Self-consistent Fang–Howard width of the polar channel

1. Result

Let electrons of areal density n_s fill the lowest subband of a channel z > 0 bounded by an impenetrable barrier at z = 0. Let fixed negative charge of areal number density N_depl lie deeper in the channel material. For the normalised trial function

ψ(z) = (b³/2)^(1/2) z exp(−bz/2), z ≥ 0, b > 0,

the Hartree energy per electron has one minimum, at

b³ = [12 m e²/(ε ħ²)] N*, with N* = N_depl + (11/32) n_s.

The mean depth of the electrons, measured from the interface, is

⟨z⟩ = 3/b.

Here m is the effective mass for motion along z, e > 0 is the elementary charge and ε is the static permittivity of the channel along z, in SI units. The energy at the minimum is 3ħ²b²/(8m) per electron, of which one third is kinetic and two thirds are electrostatic. The same b makes the trial energy stationary in the potential which the electrons themselves produce, so the width is self-consistent.

2. Premises and conventions

(a) The barrier is infinitely high for electrons, so ψ(0) = 0 and ψ vanishes for z < 0.

(b) All electrons occupy one subband. Their wave functions are plane waves along the interface times one real function ψ(z), normalised by ∫₀^∞ ψ² dz = 1. The effective masses do not depend on energy or on z.

(c) The electron charge is treated as laterally uniform, with volume number density n_s ψ²(z). Electrons interact through the electrostatic potential of this mean density. Exchange and correlation are left out; this is the Hartree approximation.

(d) The built-in polarisation of the channel material is uniform and fixed. Its bound charge then sits at the boundaries of the material, and there is no bound charge from it inside the channel. The remaining dielectric response is linear with permittivity ε.

(e) The fixed depletion charge lies beyond the depths at which the electron density counts. Its field is taken as uniform wherever the electrons are. Beyond the depletion charge the electric field is zero.

(f) The density n_s and all fixed charges, including the polarisation charge at the interface, are held constant while ψ is varied.

The potential energy of an electron is V(z), with V(0) = 0. Energies are counted from the conduction-band edge on the channel side of the interface. The density per unit length along z is ρ(z) = ψ²(z), and angle brackets denote averages with this weight.

Under these premises the energy of motion along the interface depends on n_s, the temperature and the in-plane mass, but not on the form of ψ. It adds a constant to the energy and, at a given temperature, to the free energy. It is left out below.

3. Field in the channel

Define the fraction of electrons that lie deeper than z:

Q(z) = ∫_z^∞ ρ(z′) dz′.

It satisfies Q(0) = 1 and Q′ = −ρ. Let N_d(z) be the areal number density of fixed negative charges deeper than z. Gauss's law, applied between the plane z and a plane beyond the depletion charge, gives

0 − ε F(z) = −e [N_d(z) + n_s Q(z)],

where F is the component of the electric field along +z. Therefore

F(z) = (e/ε) [N_d(z) + n_s Q(z)].

The field points away from the interface, and the force −eF on an electron points towards it. By premise (e), N_d may be replaced by N_depl where the electrons are, so

V′(z) = eF(z) = (e²/ε) [N_depl + n_s Q(z)].

At the interface Q = 1, which gives the field

F(0+) = e(N_depl + n_s)/ε.

This value does not depend on the form of ψ. The polarisation charge at z = 0 acts on the field in the barrier and helps to determine which n_s is present. Once n_s and N_depl are given, it does not appear separately in V.

4. Energy to be minimised

The electrostatic work for a small rearrangement of the electrons is the integral of F δD, where D is the displacement. Since the built-in polarisation is fixed, δD = ε δF, and the work is the change of ½εF² integrated over the channel. In the barrier D does not change, because n_s and the fixed charges are constant. The field energy outside the channel therefore adds nothing that depends on ψ.

The field of Section 3 gives the energy per area

(e²/2ε) ∫₀^∞ [N_d² + 2N_d n_s Q + n_s² Q²] dz.

The first term does not depend on ψ. In the second, premise (e) replaces N_d by N_depl. After division by n_s, the part that depends on ψ is

w = (e²/ε) [N_depl ∫₀^∞ Q dz + (n_s/2) ∫₀^∞ Q² dz].

Integration by parts turns the first integral into the mean depth:

∫₀^∞ Q dz = [zQ]₀^∞ + ∫₀^∞ zρ dz = ⟨z⟩.

The boundary term vanishes for a density that decays exponentially. With the kinetic energy along z, the energy per electron is

E = (ħ²/2m) ∫₀^∞ (ψ′)² dz + (e²/ε) [N_depl ⟨z⟩ + (n_s/2) ∫₀^∞ Q² dz].

The factor 1/2 belongs to the interaction of the electrons with one another. The depletion term has no such factor, because it is the energy of the electrons in the field of a separate, fixed charge.

This energy leads to the Hartree equation. A change δρ produces δQ(z) = ∫_z^∞ δρ(z′) dz′, and hence

δw = (e²/ε) ∫₀^∞ [N_depl + n_s Q(z)] δQ(z) dz.

Exchanging the order of integration gives

δw = ∫₀^∞ V(z) δρ(z) dz,

V(z) = (e²/ε) ∫₀^z [N_depl + n_s Q(z′)] dz′.

This is the potential energy whose derivative was found in Section 3. With δρ = 2ψ δψ and a multiplier λ for the normalisation, the condition δE = 0 for unrestricted variations that vanish at z = 0 becomes

−(ħ²/2m) ψ″ + V(z) ψ = λψ.

Thus E is the functional whose stationary states obey the self-consistent Schrödinger and Poisson equations. The trial function restricts the search to one parameter, b.

5. Integrals for the trial function

All integrals follow from ∫₀^∞ xⁿ exp(−px) dx = n!/p^(n+1), for p > 0 and n = 0, 1, 2, … . Set x = bz.

Normalisation. For ψ = Cz exp(−bz/2),

∫₀^∞ ψ² dz = C² · 2/b³ = 1,

so C² = b³/2 and ρ(z) = (b³/2) z² exp(−bz).

Mean depth and spread. The first two moments are

⟨z⟩ = (b³/2) · 6/b⁴ = 3/b,

⟨z²⟩ = (b³/2) · 24/b⁵ = 12/b².

The variance is 12/b² − 9/b² = 3/b², and the standard deviation is √3/b. The density is greatest where 2/z − b = 0, at z = 2/b.

Kinetic energy. The derivative is ψ′ = C(1 − x/2) exp(−x/2). Hence

∫₀^∞ (ψ′)² dz = (C²/b) ∫₀^∞ (1 − x + x²/4) exp(−x) dx

= (C²/b)(1 − 1 + 1/2) = C²/(2b) = b²/4.

The kinetic energy per electron is

T = ħ²b²/(8m).

Fraction deeper than z. Two integrations by parts give

Q(z) = ½ ∫_x^∞ t² exp(−t) dt = (1 + x + x²/2) exp(−x).

Electron–electron integral. The square of the polynomial is

(1 + x + x²/2)² = 1 + 2x + 2x² + x³ + x⁴/4.

With the weight exp(−2x), its five terms contribute, in order,

1/2 + 1/2 + 1/2 + 3/8 + 3/16 = 33/16.

Since dz = dx/b,

∫₀^∞ Q² dz = 33/(16b).

6. Minimisation

Insertion of these integrals into E gives

E(b) = ħ²b²/(8m) + (e²/ε) [3N_depl/b + 33n_s/(32b)].

A factor 3/b can be taken out of the bracket, because 33/32 = 3 · 11/32:

E(b) = ħ²b²/(8m) + 3e²N*/(εb), N* = N_depl + (11/32) n_s.

The derivative is

dE/db = ħ²b/(4m) − 3e²N*/(εb²)

= [ħ²/(4mb²)] [b³ − 12me²N*/(εħ²)].

The first factor is positive. The second increases with b and changes sign once, from negative to positive. Hence E has one stationary point for b > 0, and it is the global minimum within the trial family. Its position is

b³ = 12me²N*/(εħ²),

which proves the stated width. The mean depth follows as

⟨z⟩ = 3/b = 3 [εħ²/(12me²N*)]^(1/3).

In terms of the effective Bohr radius a* = 4πεħ²/(me²), the same result reads

b³ = 48πN*/a*.

The right-hand side is an inverse area divided by a length, as a cubed inverse length requires.

7. Energies at the minimum

The condition dE/db = 0, multiplied by b, reads

ħ²b²/(4m) = 3e²N*/(εb).

The left side is 2T and the right side is w. Therefore w = 2T and

E_min = 3T = 3ħ²b²/(8m).

The expectation value of the one-electron Hamiltonian in Section 4 is a different quantity. It contains the full potential energy ⟨V⟩, in which the electron–electron part is not halved. Integration by parts gives

⟨V⟩ = ∫₀^∞ V′Q dz = (e²/ε) [3N_depl/b + 33n_s/(16b)].

The estimated subband energy is therefore

E₀ = T + ⟨V⟩ = E_min + 33e²n_s/(32εb).

The total energy per electron lies below E₀ because summing E₀ over all electrons counts each mutual interaction twice.

For N_depl = 0 the added term equals w = 2T. In that case E₀ = 5T, while E_min = 3T.

8. Why the width is self-consistent

Suppose that electrons with parameter b produce V. Now freeze V and let one further electron try a function of the same form with parameter g. Its kinetic energy is ħ²g²/(8m). With x = gz, its potential energy is

U(g) = ½ ∫₀^∞ x² exp(−x) V(x/g) dx.

Differentiation acts on the argument of V:

dU/dg = −(1/g) ⟨zV′⟩_g,

where the average uses parameter g. The trial energy in the frozen potential is thus stationary when

ħ²g²/(4m) = ⟨zV′⟩_g.

Self-consistency requires g = b. The average on the right then follows from the field in Section 3:

⟨zV′⟩ = (e²/ε) [N_depl ⟨z⟩ + n_s ⟨zQ⟩].

Since ρ = −Q′,

⟨zQ⟩ = −∫₀^∞ zQQ′ dz = ½ ∫₀^∞ Q² dz = 33/(32b).

The condition becomes

ħ²b²/(4m) = (3e²/εb) [N_depl + (11/32) n_s],

which is the equation found by minimising E. The two procedures agree.

This calculation also gives the coefficient 11/32 a direct meaning:

⟨zQ⟩/⟨z⟩ = 11/32.

It is the depth-weighted average of the fraction of electrons that lie deeper than a given electron. That fraction sets the part of the field at z which is due to the electrons. The depletion charge lies deeper than every electron by premise (e), so its corresponding weight is 1.

The position of the factor 1/2 matters. If E₀ were minimised with V changing along with b, the electron–electron term would be twice as large, and 11/32 would be replaced by 11/16. For N_depl = 0 this would multiply the mean depth by 2^(−1/3). Such a width satisfies neither the minimum condition for E nor the stationarity condition in the frozen potential.

9. Dependence on the parameters

At fixed N*, the mean depth is proportional to ε^(1/3) and to m^(−1/3). At fixed ε and m, it is proportional to N*^(−1/3). Differentiation with respect to the electron density gives

d ln⟨z⟩/d ln n_s = −(1/3) (11n_s/32)/N*.

For N_depl = 0 the right-hand side is −1/3: an eightfold electron density halves the mean depth. For N_depl > 0 its magnitude is smaller than 1/3, because part of the confining field does not change with n_s.

10. Numerical illustration: AlN/GaN channel

Consider a GaN channel below an AlN barrier, with n_s = 3 × 10¹³ cm⁻². The barrier enters through premise (a). The relative static permittivity of GaN along the c axis, taken normal to the interface, is 10.4 (compiled value, Ioffe Institute, 300 K). The model uses an assumed effective mass of 0.2 free-electron masses and an assumed depletion density N_depl = 5 × 10¹¹ cm⁻².

The effective density is

N* = N_depl + (11/32) n_s = 1.08 × 10¹³ cm⁻².

The formula for b then gives

b = [12me²N*/(εħ²)]^(1/3) = 1.81 nm⁻¹.

The corresponding lengths are

mean depth 3/b = 1.66 nm,

depth of greatest density 2/b = 1.11 nm,

standard deviation √3/b = 0.957 nm.

At the mean depth x = 3, so the fraction of electrons lying deeper is (17/2) exp(−3) = 0.423.

The field at the interface is

F(0+) = e(N_depl + n_s)/ε = 0.531 V/nm.

The energies per electron, without the motion along the interface, are

kinetic energy T = 0.156 eV,

energy in the depletion field = 0.0144 eV,

electron–electron energy = 0.297 eV,

total E_min = 0.468 eV.

The two electrostatic terms add to 2T, as Section 7 requires. The estimated subband energy is E₀ = 0.765 eV above the conduction-band edge at the interface.

Setting N_depl = 0 while keeping n_s and the other parameters changes the mean depth to 1.68 nm. The depth increases because the depletion field no longer presses the electrons towards the barrier.

Towards low electron density the mean depth levels off when depletion charge is present, whereas for N_depl = 0 it keeps growing as n_s^(−1/3). The plot shows ⟨z⟩ against n_s for N_depl = 5 × 10¹¹ cm⁻² and for N_depl = 0, with the permittivity and the effective mass held at the values above. At the density of the AlN/GaN channel, marked by the vertical line, the two curves nearly coincide.

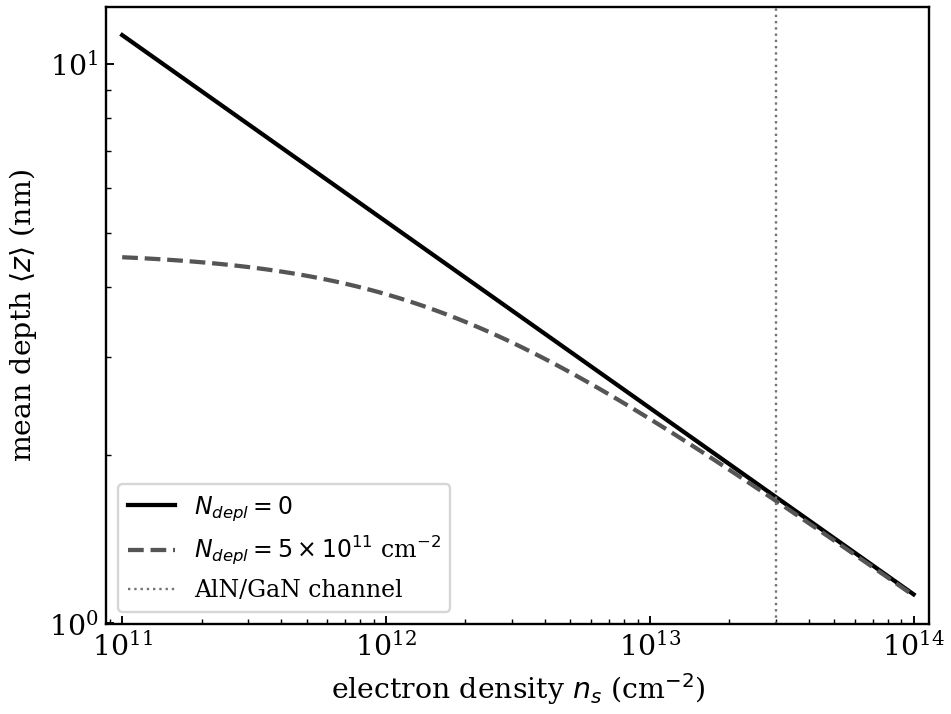

For the stated model of the AlN/GaN channel, the self-consistent Fang–Howard mean depth is ⟨z⟩ = 1.66 nm.